# Haken–Strobl model: the white-noise assumption and its first correction in an AB pair

## Model

One exciton moves on an infinite chain of spacing $a$ with nearest-neighbour coupling $J$:

$$H=H_0+\sum_n\varepsilon_n(t)|n\rangle\langle n|,\qquad H_0=J\sum_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).$$

Energies are measured from the molecular excitation energy. The $\varepsilon_n$ are classical, stationary Gaussian noises of zero mean, independent of each other and unaffected by the exciton. Angle brackets include the noise average. The assumption examined here is that the noise is white:

$$\langle\varepsilon_n(t)\varepsilon_m(t')\rangle=\hbar^2\Gamma\,\delta_{nm}\,\delta(t-t').$$

## Where white noise enters

During a step $dt$ the noise multiplies the density-matrix element $\rho_{nm}$ ($n\ne m$) by $e^{-i\varphi}$. The phase $\varphi$ is the integral of $(\varepsilon_n-\varepsilon_m)/\hbar$ over the step and has variance $2\Gamma\,dt$. The value of $\rho_{nm}$ at the start of the step depends on earlier noise. **White noise makes $\varphi$ independent of that earlier noise**, so the average factorises:

$$\langle e^{-i\varphi}\rho_{nm}\rangle=\langle e^{-i\varphi}\rangle\langle\rho_{nm}\rangle=e^{-\Gamma dt}\langle\rho_{nm}\rangle.\tag{1}$$

Intersite coherences therefore decay at the rate $\Gamma$. With $X$ the position, the velocity $v=(i/\hbar)[H_0,X]$ commutes with $H_0$ and has no diagonal elements in the site basis. Its correlation function is then $C(t)=(2J^2a^2/\hbar^2)e^{-\Gamma t}$. For an exciton starting at site 0,

$$\langle X^2\rangle=2\int_0^t(t-u)\,C(u)\,du=\frac{4J^2a^2}{\hbar^2\Gamma^2}\left(\Gamma t+e^{-\Gamma t}-1\right).$$

This grows as $t^2$ for $\Gamma t\ll1$ and as $2D_0t$ for $\Gamma t\gg1$, with $D_0=2J^2a^2/(\hbar^2\Gamma)$.

A coherence between the ground state and one site collects the phase of a single noise and decays at $\Gamma/2$. For identical, parallel transition dipoles driven in phase, light couples to the state $k=0$. The optical line is thus a Lorentzian of full width $\hbar\Gamma$ at half maximum, centred on $E(k=0)=2J$.

## Dropping the assumption on the chain

Give the noise a correlation time $\tau$, keeping the area of its correlation function fixed:

$$\langle\varepsilon_n(t)\varepsilon_m(t')\rangle=\frac{\hbar^2\Gamma}{2\tau}\,\delta_{nm}\,e^{-|t-t'|/\tau}.$$

Successive phases are now correlated, and the factorisation (1) is lost. The detuning $\eta=(\varepsilon_n-\varepsilon_m)/\hbar$ of two sites has the correlation function $\Delta^2e^{-|t-t'|/\tau}$, with $\Delta^2=\Gamma/\tau$. Define $\kappa=\Gamma\tau$.

To lowest order in $J$, the velocity evolves under the noise alone. The Gaussian average of its phase gives $C(t)=(2J^2a^2/\hbar^2)e^{-g(t)}$, where

$$g(t)=\Delta^2\int_0^t(t-u)e^{-u/\tau}du=\Gamma t-\kappa+\kappa e^{-t/\tau}.$$

Expand $\exp(-\kappa e^{-t/\tau})$ in powers of $\kappa$ and integrate $D=\int_0^\infty C\,dt$ term by term:

$$\frac{D}{D_0}=e^{\kappa}\sum_{n=0}^\infty\frac{(-\kappa)^n}{n!}\,\frac{\kappa}{\kappa+n}=1+\kappa+O(\kappa^2).\tag{2}$$

The coherence starts to decay quadratically in time, so it lasts longer and diffusion is faster.

## The AB pair at arbitrary coupling

The model pair stands for two differently oriented naphthalene molecules, A and B, that share one triplet exciton. Take two spin sublevels, $+$ and $-$, with these premises:

- The spin quantisation axis and the mean energy of the two sublevels are the same on both molecules.
- The spin transition has angular frequency $\omega_0+\nu$ on A and $\omega_0-\nu$ on B.
- Neither $J$ nor the noise depends on spin.

Use Pauli matrices in the site basis, with $\sigma_z=+1$ on A, and set $\Omega=2J/\hbar$ and $\eta=(\varepsilon_A-\varepsilon_B)/\hbar$. In the frame rotating at $\omega_0$, and without the energy common to all states, the two sublevels have the Hamiltonians

$$H_\pm=\frac{\hbar}{2}\left[\Omega\sigma_x+(\eta\pm\nu)\sigma_z\right].$$

The spin coherence $R=\langle+|\rho|-\rangle$ is a $2\times2$ matrix obeying $i\hbar\dot R=H_+R-RH_-$. Writing $R=\tfrac12[s-i(x\sigma_x+y\sigma_y+z\sigma_z)]$ gives

$$\dot s=-\nu z,\qquad\dot z=\nu s+\Omega y,\qquad\dot y=\eta x-\Omega z,\qquad\dot x=-\eta y.$$

The spin-resonance signal is $\langle s\rangle$. Start from $s=1$ and $x=y=z=0$, independently of the noise.

### Averaging without factorising

Gaussian noise with exponential correlation is the Ornstein–Uhlenbeck process. For $\xi=\eta/\Delta$, its generator $(\partial_\xi^2-\xi\partial_\xi)/\tau$ has the Hermite polynomials $He_n(\xi)$ as eigenfunctions, with eigenvalues $-n/\tau$. They satisfy $\xi He_n=He_{n+1}+nHe_{n-1}$. Define $s_n=\langle s\,He_n(\xi)\rangle$, and likewise $x_n,y_n,z_n$. Then

$$\begin{aligned}
\dot s_n&=-(n/\tau)s_n-\nu z_n,\\
\dot z_n&=-(n/\tau)z_n+\nu s_n+\Omega y_n,\\
\dot y_n&=-(n/\tau)y_n-\Omega z_n+\Delta\,(x_{n+1}+nx_{n-1}),\\
\dot x_n&=-(n/\tau)x_n-\Delta\,(y_{n+1}+ny_{n-1}).
\end{aligned}$$

The initial value $s_0=1$ feeds $s_n,z_n,y_n$ at even $n$ and $x_n$ at odd $n$. Take the Laplace transform, $\hat s_0(p)=\int_0^\infty e^{-pt}s_0\,dt$, and put $p_n=p+n/\tau$. Eliminating $s_n$ and $z_n$ at even $n\ge2$ leaves a tridiagonal system with the diagonal elements

$$d_n=p_n\quad(n\text{ odd}),\qquad d_n=p_n+\frac{\Omega^2}{p_n+\nu^2/p_n}\quad(n\text{ even}).$$

Eliminating the levels from high $n$ downwards gives

$$\hat s_0(p)=\cfrac{1}{p+\cfrac{\nu^2}{p+\cfrac{\Omega^2}{p+K(p)}}},\qquad K(p)=\cfrac{\Delta^2}{d_1+\cfrac{2\Delta^2}{d_2+\cfrac{3\Delta^2}{d_3+\cdots}}}.\tag{3}$$

The spin-resonance line of unit area is $I(\omega)=\pi^{-1}\mathrm{Re}\,\hat s_0\big(-i(\omega-\omega_0)\big)$. Define its width as $w=1/[\pi I(\omega_0)]$, which for a Lorentzian is the half width at half maximum. From (3),

$$w=\frac{\nu^2K(0)}{\Omega^2}.$$

For $\tau\to0$, $K\to\Gamma$, and the white-noise width is $w_0=\hbar^2\nu^2\Gamma/(4J^2)$.

### The first correction

Cutting the fraction after $d_1$ gives $K(0)=\Delta^2\tau=\Gamma$ at any $\tau$, so the first correction comes from $d_2$. At $p=0$, $d_2=2b/\tau$, and

$$\boxed{\frac{w}{w_0}=1-\frac{\kappa}{b}+O(\kappa^2)},\qquad b=1+\frac{\Omega^2\tau^2}{4+\nu^2\tau^2}.\tag{4}$$

For $\nu\tau\ll1$, $b$ reduces to $1+(J\tau/\hbar)^2$. When $|J|\tau/\hbar\ll1$ as well, $w$ decreases by the same first-order fraction $\kappa$ by which diffusion speeds up in (2).

All $d_n$ are positive at $p=0$, so the tail added to $d_2$ lies between 0 and $3\Delta^2/d_3=\Gamma$. This bounds the width for any $\kappa>0$:

$$\frac{1}{1+\kappa/b}<\frac{w}{w_0}<\frac{1}{1+\kappa/(b+\kappa/2)}.\tag{5}$$

A finite correlation time therefore reduces $w$, by a fraction smaller than $\kappa/b$.

## Size of the correction

Assume $J$ = 0.1 meV, $\Gamma$ = 50 ns⁻¹, $\nu$ = 2 ns⁻¹ and $\tau$ = 2 ps. The results below belong to this model pair and are not measured properties of naphthalene.

Here $\Omega$ = 304 ns⁻¹ exceeds $\Gamma$, so the pair is treated with (3), which holds at any coupling. White noise gives $w_0$ = 2.17 × 10⁶ s⁻¹. With $\kappa$ = 0.10 and $b$ = 1.09, equation (4) predicts a narrowing of 9.15 %, and (5) places the narrowing between 8.05 % and 8.39 %.

The fraction (3), carried through $d_6$, gives $w$ = 1.99 × 10⁶ s⁻¹, a narrowing of 8.06 %. At $\omega_0\pm w$ the line has fallen to 0.500 of its central value, so $w$ is its half width. Since $w$ is less than a hundredth of $\nu$, the A and B resonances are averaged into a narrow line at $\omega_0$.

The table varies the assumed $\tau$ at fixed $J$, $\Gamma$ and $\nu$.

| $\tau$ (ps) | $\kappa$ | $J\tau/\hbar$ | First order, $\kappa/b$ (%) | $1-w/w_0$ from (3) (%) |
|---|---|---|---|---|
| 0.2 | 0.010 | 0.0304 | 0.999 | 0.984 |
| 2 | 0.10 | 0.304 | 9.15 | 8.06 |
| 6 | 0.30 | 0.912 | 16.4 | 13.2 |
| 20 | 1.0 | 3.04 | 9.78 | 8.56 |

The narrowing rises and then falls, because $\kappa$ grows linearly with $\tau$ while $b-1$ grows quadratically. For $\nu\tau\ll1$, $\kappa/b$ peaks at $\tau=\hbar/|J|$ = 6.58 ps. Its peak value, $\hbar\Gamma/(2|J|)$ = 16.5 %, bounds the narrowing throughout that range.

A single maximum near $\tau=\hbar/|J|$ marks all three curves of the narrowing $1-w/w_0$, plotted against $\tau$ at fixed $J$ = 0.1 meV, $\Gamma$ = 50 ns⁻¹ and $\nu$ = 2 ns⁻¹. The first-order estimate $\kappa/b$ approaches the result of (3), carried through $d_6$, at both ends of the range and overshoots it most around the maximum. The upper bound on the narrowing from (5), $\kappa/(b+\kappa)$, stays closer throughout.

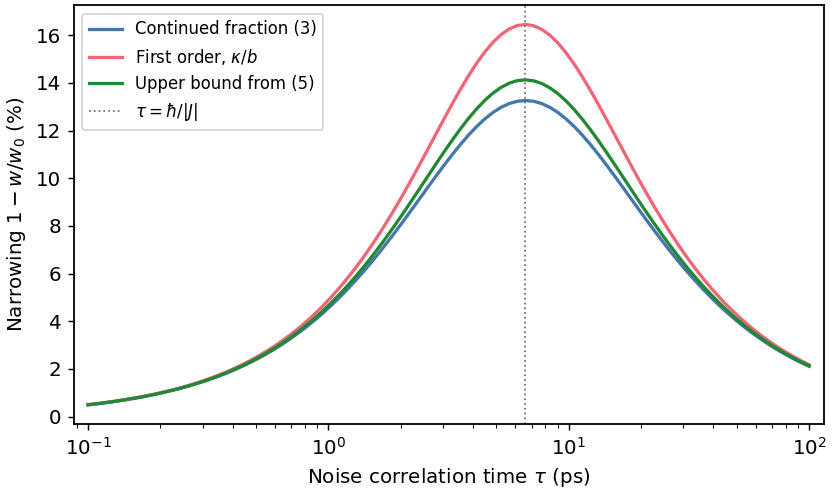

Inverting the white-noise formula for a given width returns $K(0)$ in place of $\Gamma$. At $\tau$ = 2 ps this yields 46.0 ns⁻¹ for a pair whose $\Gamma$ is 50 ns⁻¹.